\subsection*{Memory between hops in the diffusivity of a vacancy}

\textbf{Statement.} A vacancy in a diamond-structure crystal with cubic lattice constant $a$ crosses to each of its four nearest neighbours at the mean equilibrium rate $w$. If successive hops are uncorrelated, its diffusivity is
\begin{equation}
D_0=\frac{a^2w}{8},\qquad w=\nu\,e^{S_m/k}\,e^{-H_m/kT},
\label{eq:D0}
\end{equation}
where $\nu$ is the attempt frequency and $S_m$ and $H_m$ are the migration entropy and enthalpy. The same expression holds for an interstitial hopping between tetrahedral sites, because these sites form the atomic network shifted by $(a/2)(1,1,1)$.

The assumption examined here is the absence of correlation. Suppose instead that a vacancy which has just hopped can hop back at rate $\kappa$ until the surrounding lattice relaxes, which it does at rate $1/\tau$. Then
\begin{equation}
D=\frac{a^2w}{8}\,\frac{1}{1+2\kappa\tau}
=\frac{a^2w}{8}\left[1-2\kappa\tau+O\!\left((\kappa\tau)^2\right)\right].
\label{eq:D}
\end{equation}
The first correction is the relative change $-2\kappa\tau$. For the model vacancy in germanium at 700 K specified below, it lowers $D$ by 12.3 \%.

\subsection*{Where the assumption enters}

Let $\mathbf s_j$ be the $j$th hop vector, of length $d=\sqrt3\,a/4$. After $n$ hops the mean square displacement is
\begin{equation}
\langle R_n^2\rangle=nd^2+2\sum_{m=1}^{n-1}(n-m)\,\langle\mathbf s_j\cdot\mathbf s_{j+m}\rangle .
\label{eq:R2}
\end{equation}
The four hop vectors available at a site add up to zero. If each hop is chosen with equal probability, whatever the earlier hops were, every scalar product in (\ref{eq:R2}) therefore averages to zero. The mean number of hops per unit time is $4w$, and in three dimensions $D=\lim_{t\to\infty}\langle R^2\rangle/(6t)$. Hence
\begin{equation}
D_0=\frac{4w\,d^2}{6}=\frac{4w}{6}\,\frac{3a^2}{16}=\frac{a^2w}{8}.
\end{equation}
The assumption thus removes the sum in (\ref{eq:R2}); it does not enter the rate $w$.

\subsection*{A model with memory}

At each site the vacancy is either relaxed or primed toward one neighbour. A primed vacancy crosses to that neighbour at rate $\kappa$ and arrives primed toward the site it left. It relaxes at rate $1/\tau$. A relaxed vacancy becomes primed toward each neighbour at the same rate $u$.

Let $P$ be the equilibrium probability of being primed toward a given neighbour. The model takes
\begin{equation}
P=e^{S_m/k}e^{-(H_m-\varepsilon)/kT},\qquad
\kappa=\nu e^{-\varepsilon/kT},
\end{equation}
where $\varepsilon$ is the barrier seen from the primed configuration. The product $P\kappa$ equals $w$ in (\ref{eq:D0}), so $w$ counts every crossing, including those that are soon undone. Detailed balance fixes the priming rate through $u(1-4P)=P/\tau$, with $4P<1$.

\subsection*{Proof of the correction}

After a hop, the probability of crossing back before relaxation is
\begin{equation}
\rho=\int_0^\infty \kappa\,e^{-(\kappa+1/\tau)t}\,dt=\frac{\kappa\tau}{1+\kappa\tau}.
\end{equation}
If relaxation comes first, the next crossing has equal probability in all four directions, and its mean vector is zero. For a given $\mathbf s_j$ the mean of the next hop is therefore $-\rho\,\mathbf s_j$. Repeating the step $m$ times gives
\begin{equation}
\langle\mathbf s_j\cdot\mathbf s_{j+m}\rangle=(-\rho)^m d^2 .
\end{equation}
Insert this in (\ref{eq:R2}), divide by $nd^2$ and let $n\to\infty$. The result is the correlation factor
\begin{equation}
f=1+2\sum_{m=1}^{\infty}(-\rho)^m=\frac{1-\rho}{1+\rho}=\frac{1}{1+2\kappa\tau}.
\end{equation}
The mean hop rate is still $4w$, so $D=fD_0$, which is (\ref{eq:D}). The remainder after the first correction is
\begin{equation}
f-(1-2\kappa\tau)=\frac{4(\kappa\tau)^2}{1+2\kappa\tau}.
\end{equation}

\subsection*{Size for the model vacancy in germanium}

The attempt frequency is assumed to be $\nu=k\Theta/h$, with the Debye temperature $\Theta=$ 373 K of germanium (compiled value, Råsander 2015). This gives $\nu=$ 7.77 THz. The other parameters are assumed: $H_m=$ 0.6 eV, $S_m/k=$ 1, $\varepsilon=$ 0.25 eV and $\tau=$ 0.5 ps. The results below belong to this model.

At 700 K the crossing rate per neighbour is $w=$ 1.01 × 10⁹ s$^{-1}$, and without memory $D_0/a^2=$ 1.26 × 10⁸ s$^{-1}$. The return rate is $\kappa=$ 1.23 × 10¹¹ s$^{-1}$, so $\kappa\tau=$ 0.0616. The first correction lowers the diffusivity by 12.3 \%. The full factor $f=$ 0.890 lowers it by 11.0 \%, and $D/a^2$ becomes 1.13 × 10⁸ s$^{-1}$.

Temperature is varied in the figure, which shows $D/D_0$ from the full factor and from the first correction alone, with $\nu=$ 7.77 THz, $\varepsilon=$ 0.25 eV and $\tau=$ 0.5 ps held fixed. Both curves fall as the crystal gets hotter, and the first correction drops increasingly below the full factor, so it overstates the effect of memory most at high temperature.

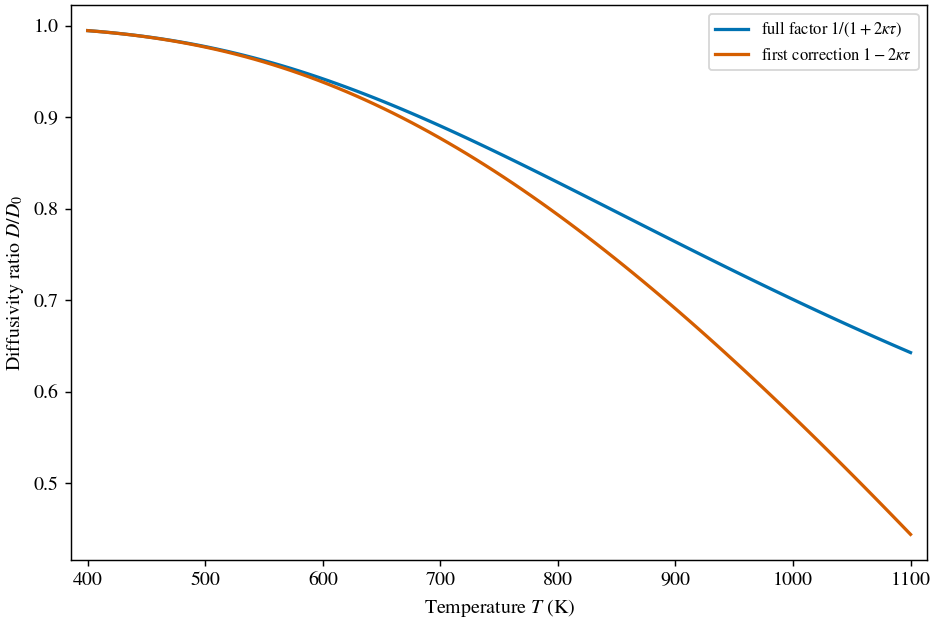

Memory also changes the slope of an Arrhenius plot. With $a$, $\nu$, $S_m$, $H_m$, $\varepsilon$ and $\tau$ independent of temperature,
\begin{equation}
-\frac{d\ln D}{d(1/kT)}=H_m-\varepsilon\,\frac{2\kappa\tau}{1+2\kappa\tau}.
\end{equation}
At 700 K the apparent migration enthalpy of the model lies 27.4 meV below $H_m$.